CASVB transformation of the CI vector: the π bonds of butadiene

1. Conventions

The active orbitals φ₁…φₙ are real, orthonormal and orthogonal to a fixed closed core. A string is an ascending list of occupied active orbitals. |I;J⟩ is the determinant of an α string I of length N_α and a β string J of length N_β. The complete-active-space (CAS) function is

Ψ = Σ C_IJ |I;J⟩,  ⟨Ψ|Ψ⟩ = 1.

In this basis, functions with coefficient matrices C and D have the overlap tr(CᵀD). New orbitals, not necessarily orthogonal, are

χ_ν = Σ_μ φ_μ O_μν,  det O ≠ 0.

The label [χ] marks a function built from them.

2. Transformation of the CI vector

Expand a string K of N creation operators for χ orbitals. Terms with a repeated φ vanish, and the orderings of the rest sum to determinants:

K[χ] = Σ_I I Λ_N(O)_IK.

Λ_N(O) is the N-th compound matrix: its element IK is the minor of O with rows I and columns K. The Cauchy–Binet theorem gives Λ_N(AB) = Λ_N(A)Λ_N(B), so Λ_N(O⁻¹) is the inverse of Λ_N(O). Both sets of determinants therefore span the same space. With Λ_α and Λ_β the compounds of order N_α and N_β, the function Σ C′_IJ |I;J⟩[χ] equals Ψ when

C = Λ_α(O) C′ Λ_β(O)ᵀ,  C′ = Λ_α(O⁻¹) C Λ_β(O⁻¹)ᵀ.  (1)

Two single-orbital updates generate (1):

• Addition, φ_ν → φ_ν + tφ_μ with μ ≠ ν. A string holds ν at most once, so Λ(O⁻¹) = 1 − tE_μν. Here E_μν replaces ν by μ, with the sign of reordering, and gives zero if ν is absent or μ present.
• Scaling, φ_ν → xφ_ν with x ≠ 0. Rows and columns of C whose strings contain ν are divided by x.

Gaussian elimination factors any non-singular O into such steps, O = O₁O₂⋯. Applying them in that order to the rows and columns of C yields C′ without evaluating a minor.

3. Overlap criterion

Since Ψ is unchanged, a further condition must fix O. For n electrons in n orbitals, let Ψ_cov be a combination of the spin couplings of the covalent configuration χ₁χ₂⋯χₙ. The CAS valence bond (CASVB) criterion maximises

S = ⟨Ψ|Ψ_cov⟩/⟨Ψ_cov|Ψ_cov⟩^(1/2)  (2)

over O and the spin coefficients. By the Cauchy–Schwarz inequality S ≤ 1. Rescaling an orbital multiplies Ψ_cov by a constant, so the χ need not be normalised.

4. Data: butadiene CAS(4,4)

Four π electrons, N_α = N_β = 2. The orbitals φ₁…φ₄ are localised on the carbons in chain order, with phases such that the twofold rotation exchanges φ₁ ↔ φ₄ and φ₂ ↔ φ₃. Ψ is a singlet, symmetric under this rotation.

Let iα create an α electron in φ_i, and fix the common sign of the determinants by |ij;kl⟩ = iα kβ jα lβ|core⟩. The singlet pairs of the left half are

L₀ = (1α 2β + 2α 1β)/√2,  L₁ = 1α 1β,  L₂ = 2α 2β.

L₀ is covalent; L₁ and L₂ are ionic. R₀, R₁, R₂ follow by 1 → 4, 2 → 3. The triplets of the two halves couple to the singlet

T = [|12;34⟩ + |34;12⟩ + ½(|13;24⟩ + |24;13⟩ − |14;23⟩ − |23;14⟩)]/√3.

Seven orthonormal symmetric singlets have two electrons in each half. Their coefficients below are made for the exercise and rounded. Each carries an independent error of zero mean and standard deviation σ = 0.002.

Function | Coefficient
L₀R₀ | c₀₀ = 0.684
(L₀R₁ + L₁R₀)/√2 | c₀₁ = 0.441
(L₀R₂ + L₂R₀)/√2 | c₀₂ = 0.417
L₁R₁ | c₁₁ = 0.124
L₂R₂ | c₂₂ = 0.108
(L₁R₂ + L₂R₁)/√2 | c₁₂ = 0.226
T | τ = 0.083

The rest of Ψ has unequal electron numbers in the halves. Its weight W is 1 minus the sum of the seven squares, W = 0.079.

Problem: infer the valence bond orbitals and the spin coupling, with their errors.

5. Model

Each orbital mixes with its partner in the same half, and the symmetry is kept:

χ₁ = φ₁ + aφ₂,  χ₂ = φ₂ + bφ₁,  χ₃ = φ₃ + bφ₄,  χ₄ = φ₄ + aφ₃,
Ψ_cov = (L₀R₀)[χ] + κT[χ].

The unknowns are a, b and κ, with d = 1 − ab ≠ 0. Expansion gives

L₀[χ] = Σ g_p L_p,  g = (1 + ab, √2 b, √2 a),

and likewise R₀[χ]. A triplet pair is antisymmetric in its two orbitals and gains the factor d. The first form of (1) thus reads

Ψ_cov = Σ g_p g_q L_p R_q + κd²T,  ⟨Ψ_cov|Ψ_cov⟩ = |g|⁴ + κ²d⁴.

This has two electrons in each half, so the seven data suffice to evaluate (2).

6. Inversion

Form the symmetric 3 × 3 matrix M with M_pp = c_pp and M_pq = M_qp = c_pq/√2 for p < q. Then

S = ρ cos ω + τ sin ω,  ρ = gᵀMg/|g|²,  tan ω = κd²/|g|²,

with |ω| < π/2. Since cos ω > 0, the Rayleigh quotient ρ must be maximal. Let m₀ > m₁ > m₂ be the eigenvalues of M and u = (u₀, u₁, u₂) the unit eigenvector of m₀, with u₀ > 0. For m₀ > 0 the maximum lies at g = |g|u and tan ω = τ/m₀:

S_max = √(m₀² + τ²).  (3)

Parallel g and u require

u₁a² − √2 u₀a + u₂ = 0,  u₂b² − √2 u₀b + u₁ = 0.  (4)

Put Δ = √(u₀² − 2u₁u₂), taken real and positive. Because g₀² − 2g₁g₂ = d², one has Δ² = d²/|g|², and

a = √2 u₂/(u₀ + Δ),  b = √2 u₁/(u₀ + Δ),  κ = τ/(m₀Δ²).  (5)

The second solution, (a, b) → (1/b, 1/a), exchanges the orbitals within each bond up to scale and gives the same S. The overlap s of the normalised χ₁ and χ₂ obeys

s = (a + b)/√((1 + a²)(1 + b²)),  Δ² = (1 − s²)/(1 + s²).  (6)

The data give

m₀ = 0.9552,  m₁ = 0.0048,  m₂ = -0.0440,
u = (0.8454, 0.3878, 0.3674),  Δ = 0.6555.

7. Error propagation

Work to first order in the errors. Varying Mu = m₀u with u·δu = 0 gives

δm₀ = uᵀδM u,  δu = G δM u,  G = (m₀ − M + uuᵀ)⁻¹ − uuᵀ.

G annihilates u; its other eigenvalues are 1/(m₀ − m₁) and 1/(m₀ − m₂). Diagonal elements of δM have variance σ², off-diagonal ones σ²/2. Summing over the six independent elements gives, for any vectors w and z,

cov(wᵀδM u, zᵀδM u) = ½σ²[w·z + (w·u)(z·u)].  (7)

With w = z = u, σ(m₀) = σ. By (3), and since τ is independent of M, σ(S_max) = σ too. A function f(u) has w = G∇f, orthogonal to u. It is therefore uncorrelated with m₀, and

σ(f) = σ|G∇f|/√2.  (8)

Differentiating (4) and the definition of Δ:

∇a = (−√2 a, a², 1)/(√2 Δ),
∇b = (−√2 b, 1, b²)/(√2 Δ),
∇(Δ²) = 2(u₀, −u₂, −u₁).

From (5) and (6),

σ(κ)²/κ² = σ²/τ² + σ²/m₀² + σ(Δ²)²/Δ⁴,
σ(s) = σ(Δ²)/[s(1 + Δ²)²].

By (4) ∇a is orthogonal to u, and its length is (1 + a²)/(√2 Δ). Hence

σ(1 + a²)/[2Δ(m₀ − m₂)] ≤ σ(a) ≤ σ(1 + a²)/[2Δ(m₀ − m₁)].

At fixed eigenvalues the first-order error of a thus diverges as the orbitals of a bond coalesce (s → 1, Δ → 0).

8. Results

a = 0.3462 ± 0.0018
b = 0.3654 ± 0.0018
s = 0.6316 ± 0.0021
κ = 0.202 ± 0.005
S_max = 0.959 ± 0.002

Equation (8) with f = b − a gives b − a = 0.0192 ± 0.0019. The inner orbital has the larger tail, by more than five standard deviations. The error of τ supplies a fraction 0.93 of the variance of κ.

Since tr M² + τ² = 1 − W,

1 − S_max² = W + m₁² + m₂² = 0.079 + 0.002.

The larger part of the deficit is charge transfer between the halves, which the model omits. The model's matrices O are a subset of the non-singular ones, so S_max is a lower bound on the unrestricted maximum of (2).

The plot below shows S against a at the fixed ratio b/a = 1.056, for the inferred κ = 0.202 and for κ = 0. With the inferred κ, solution (5) at a = 0.346 and its orbital-exchanged counterpart at a = 2.74 give two equal maxima, just below the limit √(1 − W) = 0.960 set by the omitted charge transfer; with κ = 0 the maxima fall only to m₀ = 0.955. In the dip between them the curves touch at ab = 1, where the orbitals of each bond coalesce and the triplet term κd²T vanishes.

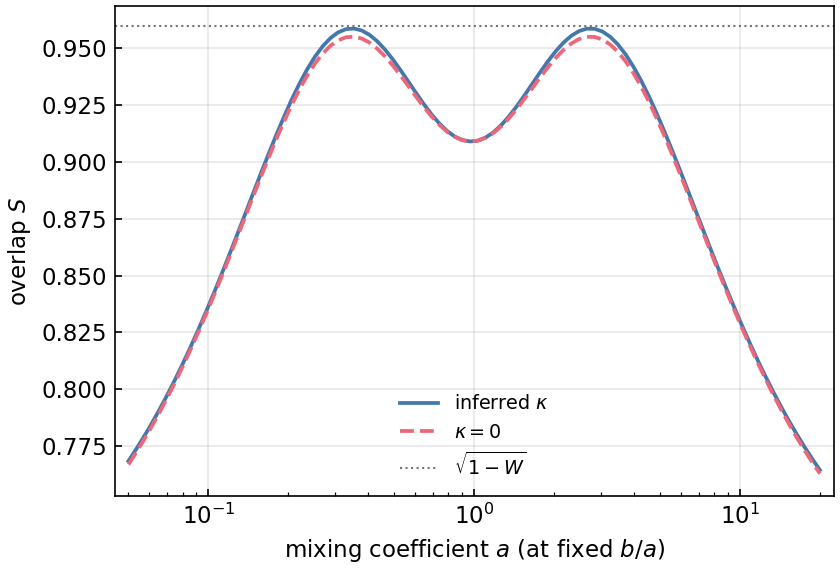

9. The CI vector in the inferred orbitals

Three updates build the left bond: add a times orbital 2 to orbital 1, scale orbital 2 by d, add b times the new orbital 1 to orbital 2. Their images under 1 → 4, 2 → 3 build the right bond. None moves an electron between the halves, so the seven coefficients transform among themselves. Equation (1) gives c′₀₀ = 0.550, τ′ = τ/d² = 0.109, and these ratios to the coefficient of L₀R₀:

Coefficient | φ basis | χ basis
c₀₁ | 0.645 | -0.027
c₀₂ | 0.610 | -0.021
c₁₁ | 0.181 | -0.037
c₂₂ | 0.158 | -0.041
c₁₂ | 0.330 | 0.093
τ | 0.121 | 0.198

The ratios for the structures with one ionic bond, c₀₁ and c₀₂, fall more than tenfold in magnitude, while Ψ is the same function.